\section*{Magnetomechanical ratio of Van Vleck ions: solution key}

\subsection*{Problem}

A rare-earth ion has orbital and spin quantum numbers $L$ and $S$. Its multiplets $J$ have energies $E_J$, and a weak field $B$ acts along $z$.

\begin{enumerate}
\item Find the ratio $g'$ of magnetic moment to angular momentum in thermal equilibrium, to lowest order in $B$, by two different methods.
\item Evaluate $g'$ for a model of the oxide Nd$_2$O$_3$ whose Nd$^{3+}$ ions respond as independent free ions. The oxygen ions carry neither moment nor angular momentum.
\item Find the low-temperature forms for free Sm$^{3+}$ and Eu$^{3+}$ ions.
\item State what each method assumes.
\end{enumerate}

\subsection*{Conventions (2 marks)}

The operators $\mathbf L$, $\mathbf S$ and $\mathbf J=\mathbf L+\mathbf S$ are in units of $\hbar$, and the spin $g$-factor is taken as twice the orbital one. Orbital angular momentum is canonical, and diamagnetic terms are omitted. With
\begin{equation}
X=L_z+2S_z=J_z+S_z ,\qquad b=\mu_B B ,
\label{eq:X}
\end{equation}
the moment is $\mu_z=-\mu_B X$ and the Hamiltonian is $H=H_0+bX$. The spin--orbit term is
\begin{equation}
H_0=\lambda\,\mathbf L\cdot\mathbf S ,\qquad E_{J+1}-E_J=\lambda(J+1),\qquad \lambda>0 .
\label{eq:H0}
\end{equation}
The lowest multiplet therefore has $J=|L-S|$, and $\Delta$ denotes the energy from it to the next one. The moment divided by the angular momentum $\hbar\langle J_z\rangle$ is written as $-g'e/(2m_e)$. Since $\mu_B=e\hbar/(2m_e)$,
\begin{equation}
g'=\lim_{B\to0}\frac{\langle L_z+2S_z\rangle}{\langle J_z\rangle}.
\label{eq:def}
\end{equation}
The zero-field population of a multiplet is
\begin{equation}
w_J=\frac{(2J+1)e^{-E_J/kT}}{\sum_{J'}(2J'+1)e^{-E_{J'}/kT}} .
\label{eq:w}
\end{equation}
For $J>0$ the Land\'e factor is
\begin{equation}
g_J=1+\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)} .
\label{eq:lande}
\end{equation}
For $J=0$ the products $g_JJ(J+1)$ and $g_J^2J(J+1)$ are zero, because $J_z$ and the diagonal element of $X$ vanish there.

\subsection*{First solution: perturbed states (6 marks)}

\textbf{Step 1. States.} The operator $X$ commutes with $J_z$, so the field mixes states of equal $M$ alone. For $J'\neq J$ the matrix element of $X$ is that of $S_z$, since $J_z$ is diagonal. To first order in $b$,
\begin{equation}
|JM\rangle_b=|JM\rangle-b\sum_{J'\ne J}
\frac{\langle J'M|S_z|JM\rangle}{E_{J'}-E_J}\,|J'M\rangle .
\label{eq:state}
\end{equation}
Every component of this state has the same $M$. The admixture thus leaves $\langle J_z\rangle_{JM}=M$ unchanged, but it changes the expectation value of $X$:
\begin{equation}
\langle X\rangle_{JM}=g_JM-2b\sum_{J'\ne J}
\frac{|\langle J'M|S_z|JM\rangle|^2}{E_{J'}-E_J}.
\label{eq:xstate}
\end{equation}

\textbf{Step 2. Thermal weights.} The first-order energy is $E_J+g_JbM$. The Boltzmann factor becomes $e^{-E_J/kT}(1-g_JbM/kT)$, and the partition function has no linear term because $\sum_M M=0$. With $\sum_M M^2=(2J+1)J(J+1)/3$,
\begin{equation}
\langle J_z\rangle=-b\sum_J w_J\frac{g_JJ(J+1)}{3kT},
\label{eq:jz}
\end{equation}
\begin{equation}
\langle X\rangle=-b\sum_J w_J\left[\frac{g_J^2J(J+1)}{3kT}+a_J\right],
\label{eq:xav}
\end{equation}
\begin{equation}
a_J=\frac{2}{2J+1}\sum_M\sum_{J'\ne J}
\frac{|\langle J'M|S_z|JM\rangle|^2}{E_{J'}-E_J}.
\label{eq:adef}
\end{equation}
Let $\alpha_J=\mu_B^2a_J$ be the Van Vleck polarizability of the multiplet. Division of \eqref{eq:xav} by \eqref{eq:jz} gives the required ratio:
\begin{equation}
\boxed{\;g'=\frac{\displaystyle\sum_J w_J\left[\frac{g_J^2J(J+1)\mu_B^2}{3kT}+\alpha_J\right]}
{\displaystyle\sum_J w_J\,\frac{g_JJ(J+1)\mu_B^2}{3kT}}\;}
\label{eq:main}
\end{equation}

\textbf{Step 3. Polarizability.} The standard matrix elements of $S_z$ in $LS$-coupled states connect neighbouring multiplets:
\begin{equation}
|\langle J-1,M|S_z|JM\rangle|^2=\frac{(J^2-M^2)\,F(J)}{4J(4J^2-1)},
\label{eq:me}
\end{equation}
\begin{equation}
F(J)=\frac{[J^2-(L-S)^2]\,[(L+S+1)^2-J^2]}{J}.
\label{eq:F}
\end{equation}
The sum over the common values of $M$, from $-(J-1)$ to $J-1$, is
\begin{equation}
\sum_M(J^2-M^2)=\frac{J(4J^2-1)}{3}.
\label{eq:summ}
\end{equation}
The summed strength between $J-1$ and $J$ is therefore $F(J)/12$. Inserting the upper and lower neighbours in \eqref{eq:adef} gives
\begin{equation}
a_J=\frac{1}{6(2J+1)}\left[\frac{F(J+1)}{E_{J+1}-E_J}-\frac{F(J)}{E_J-E_{J-1}}\right].
\label{eq:a}
\end{equation}
A term whose neighbour does not exist is omitted. This completes the first solution.

\subsection*{Second solution: rotation and correlation functions (6 marks)}

\textbf{Step 1. A reciprocal relation.} Add a term $-\omega J_z$, where $\omega$ is an energy conjugate to $J_z$. With $\beta=1/kT$, define
\begin{equation}
G(b,\omega)=-\frac1\beta\ln\mathrm{Tr}\,e^{-\beta(H_0+bX-\omega J_z)} .
\label{eq:G}
\end{equation}
Its first derivatives are $\partial G/\partial b=\langle X\rangle$ and $\partial G/\partial\omega=-\langle J_z\rangle$. Equality of the mixed derivatives gives
\begin{equation}
\frac{\partial\langle J_z\rangle}{\partial b}=-\frac{\partial\langle X\rangle}{\partial\omega}.
\label{eq:maxwell}
\end{equation}
The angular momentum produced by a field thus follows from the moment produced by rotation.

\textbf{Step 2. Denominator.} At $b=0$ the operator $J_z$ commutes with $H_0$, and $\langle X\rangle_0=0$ by rotational symmetry. The right side of \eqref{eq:maxwell} at $\omega=0$ is then $-\beta\langle J_zX\rangle_0$. Averaging over directions and using $\mathbf J\cdot\mathbf S=(g_J-1)J(J+1)$,
\begin{equation}
-\frac{\partial\langle J_z\rangle}{\partial b}
=\frac{\beta}{3}\langle\mathbf J\cdot(\mathbf J+\mathbf S)\rangle_0
=\beta\sum_Jw_J\frac{g_JJ(J+1)}{3}.
\label{eq:den}
\end{equation}
No excited-state admixture enters.

\textbf{Step 3. Numerator.} Let $S_z(\tau)=e^{\tau H_0}S_ze^{-\tau H_0}$, and define $X(\tau)$ in the same way. The derivative of the exponential operator gives
\begin{equation}
-\frac{\partial\langle X\rangle}{\partial b}=\int_0^\beta d\tau\,\langle X(\tau)X\rangle_0
=\int_0^\beta d\tau\,\left[\langle J_z^2+2J_zS_z\rangle_0+\langle S_z(\tau)S_z\rangle_0\right].
\label{eq:kubo}
\end{equation}
Since $\mathbf S$ is a vector operator, it connects $J$ to $J$ and $J\pm1$. The spin correlation averaged over the states of multiplet $J$ is
\begin{equation}
C_J(\tau)=A_J^0+A_J^+e^{-\tau\lambda(J+1)}+A_J^-e^{\tau\lambda J}.
\label{eq:C}
\end{equation}
The projection theorem gives $A_J^0=(g_J-1)^2J(J+1)/3$. The part of \eqref{eq:kubo} that is independent of $\tau$ is therefore
\begin{equation}
\frac{J(J+1)}{3}\left[1+2(g_J-1)+(g_J-1)^2\right]=\frac{g_J^2J(J+1)}{3}.
\label{eq:diag}
\end{equation}
For a transition of energy $\delta=E_{J'}-E_J$ and strength $A_{JJ'}$, the integral is
\begin{equation}
w_JA_{JJ'}\int_0^\beta e^{-\tau\delta}d\tau
=w_JA_{JJ'}\frac{1-e^{-\beta\delta}}{\delta}.
\label{eq:int}
\end{equation}
Because $(2J+1)A_{JJ'}$ is symmetric in $J$ and $J'$, one has $w_JA_{JJ'}e^{-\beta\delta}=w_{J'}A_{J'J}$. Exchanging the summation labels in the second term makes it equal to the first. The two together give $\sum_Jw_Ja_J$ with
\begin{equation}
a_J=\frac{2A_J^+}{\lambda(J+1)}-\frac{2A_J^-}{\lambda J}.
\label{eq:a2}
\end{equation}
Adding $\beta$ times \eqref{eq:diag}, weighted with $w_J$, and dividing by \eqref{eq:den} reproduces \eqref{eq:main}.

\textbf{Step 4. Strengths from two sum rules.} At $\tau=0$ the correlation is $S(S+1)/3$, so
\begin{equation}
A_J^++A_J^-=R_J=\tfrac13\left[S(S+1)-(g_J-1)^2J(J+1)\right].
\label{eq:m0}
\end{equation}
The initial slope follows from the spin commutators:
\begin{equation}
\sum_iS_i[\mathbf L\cdot\mathbf S,S_i]=-\mathbf L\cdot\mathbf S .
\label{eq:comm}
\end{equation}
With $K_J=\tfrac12[J(J+1)-L(L+1)-S(S+1)]$, the value of $\mathbf L\cdot\mathbf S$ in the multiplet, this yields
\begin{equation}
(J+1)A_J^+-JA_J^-=-\frac{K_J}{3}.
\label{eq:m1}
\end{equation}
For $J>0$ the solution of the two linear equations is
\begin{equation}
A_J^+=\frac{JR_J-K_J/3}{2J+1}=\frac{F(J+1)}{12(2J+1)},\qquad
A_J^-=\frac{(J+1)R_J+K_J/3}{2J+1}=\frac{F(J)}{12(2J+1)} .
\label{eq:Apm}
\end{equation}
Hence \eqref{eq:a2} agrees with \eqref{eq:a}. For $J=0$ the lower term is absent, and \eqref{eq:m1} gives $A_0^+=-K_0/3$.

\subsection*{Applications (4 marks)}

\textbf{Nd$^{3+}$ in the model oxide.} Hund's rules for three $f$ electrons give $L=6$, $S=3/2$ and $J=9/2$. Equation \eqref{eq:lande} gives $g_J=8/11$, so $g_JJ(J+1)=18$. There is no lower neighbour, and
\begin{equation}
F\!\left(\tfrac{11}{2}\right)=\frac{2}{11}\left(\frac{11^2-9^2}{4}\right)\left(\frac{17^2-11^2}{4}\right),\qquad
a_{9/2}=\frac{F(11/2)}{6(9+1)\Delta}=\frac{14}{11\,\Delta}.
\label{eq:nda}
\end{equation}
If the populations of the excited multiplets are dropped and $g_JJ(J+1)\ne0$, \eqref{eq:main} becomes
\begin{equation}
g'=g_J+\frac{3kT\,a_J}{g_JJ(J+1)} .
\label{eq:single}
\end{equation}
For Nd$^{3+}$ this gives
\begin{equation}
\boxed{\;g'=\frac{8}{11}\left(1+\frac{7}{24}\frac{kT}{\Delta}\right)\;}
\label{eq:nd}
\end{equation}
The two Nd ions of a formula unit multiply moment and angular momentum by the same factor, so the ratio for the oxide is that of one ion.

Take $T=300$ K and an assumed multiplet spacing $\Delta=250$ meV. Then $kT/\Delta=0.103$, and the relative correction is 3.02 per cent. The result is $g'=0.7492$, compared with $g_J=0.7273$.

The complete sum \eqref{eq:main} uses $\lambda=\Delta/(J+1)$ with $J=9/2$, which is $45.5$ meV, and the following entries.

\begin{center}
\begin{tabular}{cccc}
\hline
$J$ & $(E_J-E_{9/2})/\lambda$ & $g_J$ & $\lambda a_J$\\
\hline
$9/2$ & $0$ & $0.7273$ & $0.2314$\\
$11/2$ & $5.5$ & $0.9650$ & $0.0241$\\
$13/2$ & $12.0$ & $1.1077$ & $-0.0641$\\
$15/2$ & $19.5$ & $1.2000$ & $-0.1067$\\
\hline
\end{tabular}
\end{center}

The sum gives $g'=0.7492$, which differs from \eqref{eq:nd} by $3.2 \times 10^{-5}$ for these parameters.

\textbf{Sm$^{3+}$.} Five $f$ electrons give $L=5$, $S=5/2$, $J=5/2$ and $g_J=2/7$. Here $g_JJ(J+1)=5/2$ and $a_{5/2}=20/(7\Delta)$. Equation \eqref{eq:single} yields
\begin{equation}
g'=\frac27\left(1+12\,\frac{kT}{\Delta}\right).
\label{eq:sm}
\end{equation}
The relative correction is larger than that of Nd$^{3+}$ at equal $kT/\Delta$, because the coefficient in \eqref{eq:sm} exceeds that in \eqref{eq:nd}.

\textbf{Eu$^{3+}$.} Six $f$ electrons give $L=S=3$ and a lowest multiplet $J=0$. Equation \eqref{eq:single} does not apply, because its denominator is zero. For $J\ge1$, $g_J=3/2$ and $a_J=-1/(6\lambda)$, whereas $a_0=8/\lambda$. With $x=kT/\lambda$ and $q_J=(2J+1)e^{-J(J+1)/(2x)}$, \eqref{eq:main} reads
\begin{equation}
g'=\frac{\displaystyle 8+\sum_{J=1}^{6}q_J\left[\frac{3J(J+1)}{4x}-\frac16\right]}
{\displaystyle\sum_{J=1}^{6}q_J\,\frac{J(J+1)}{2x}} .
\label{eq:eusum}
\end{equation}
As $x\to0$ the numerator tends to 8, and the $J=1$ term $3e^{-1/x}/x$ dominates the denominator. Hence
\begin{equation}
g'\simeq\frac{8}{3}\,\frac{kT}{\lambda}\,e^{\lambda/kT}\qquad(kT/\lambda\to0).
\label{eq:eu}
\end{equation}
The ratio diverges because the moment of the $J=0$ state stays finite at fixed field, while the angular momentum requires thermal population of $J=1$.

The plot below shows $g'$ of the free Eu$^{3+}$ ion, with $L=S=3$, against $kT/\lambda$, from the complete sum \eqref{eq:eusum} and from the low-temperature form \eqref{eq:eu}. The two curves rise steeply together towards low temperature. At high temperature they separate: the complete sum continues to fall, whereas the low-temperature form passes through a minimum at $kT=\lambda$ and then increases.

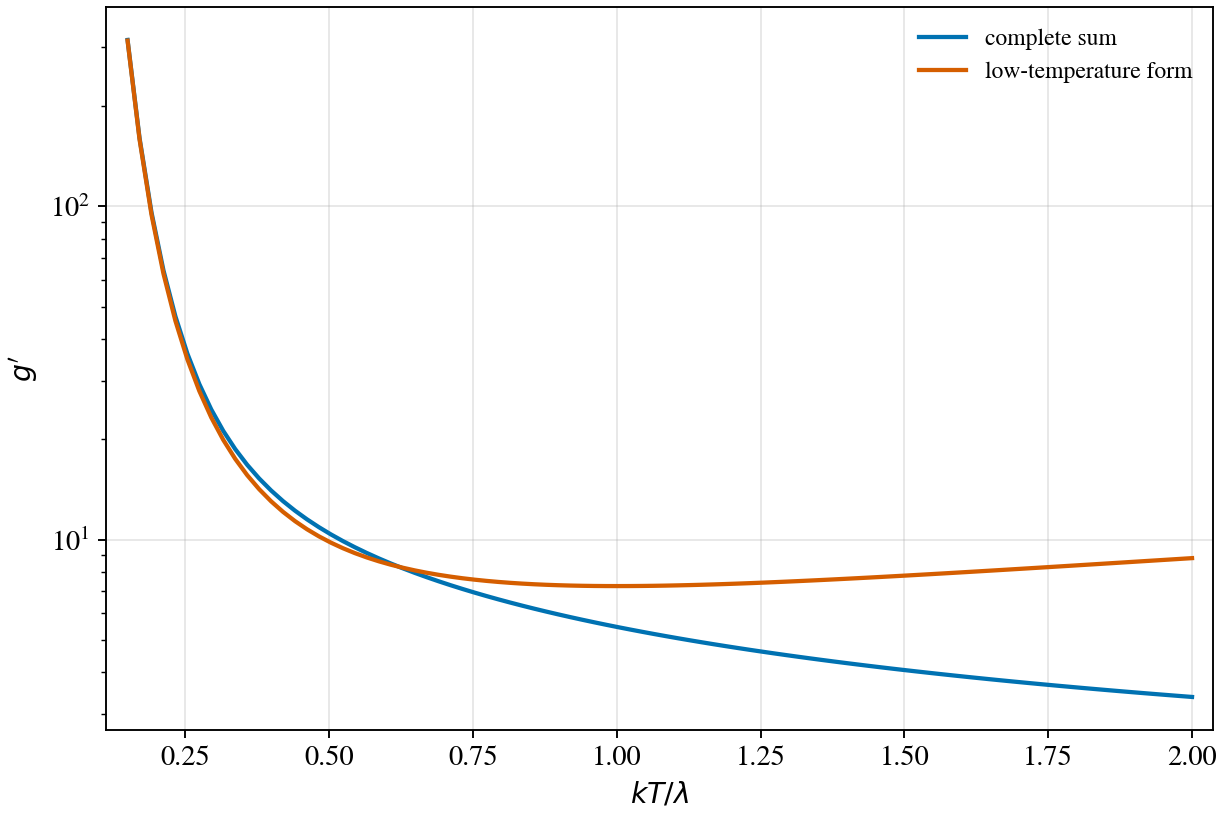

\subsection*{What each route assumes (2 marks)}

\textbf{Both routes.} The ions are independent and in thermal equilibrium. Crystal fields and exchange are absent, so $J_z$ is conserved. The response is linear in $B$, one pair of values $L,S$ is retained, and diamagnetic terms are omitted.

\textbf{First route.} The field energy is small compared with the multiplet spacings and with $kT$, so that states and Boltzmann factors can be expanded. The matrix elements \eqref{eq:me} require $LS$-coupled states. Equation \eqref{eq:a} remains valid for multiplet energies $E_J$ that do not follow \eqref{eq:H0}, provided the states keep this form.

\textbf{Second route.} Equation \eqref{eq:maxwell} requires an equilibrium potential with $b$ and $\omega$ as independent variables. Equation \eqref{eq:den} uses the rotational symmetry of $H_0$ and needs no perturbed state. The exponents in \eqref{eq:C} and the denominators in \eqref{eq:a2} use the multiplet energies of $H_0=\lambda\,\mathbf L\cdot\mathbf S$. For the lowest multiplet of Nd$^{3+}$, $A^-=0$ and \eqref{eq:m0} alone gives $A^+=7/11$, so $a_{9/2}$ follows from \eqref{eq:a2} without the slope rule.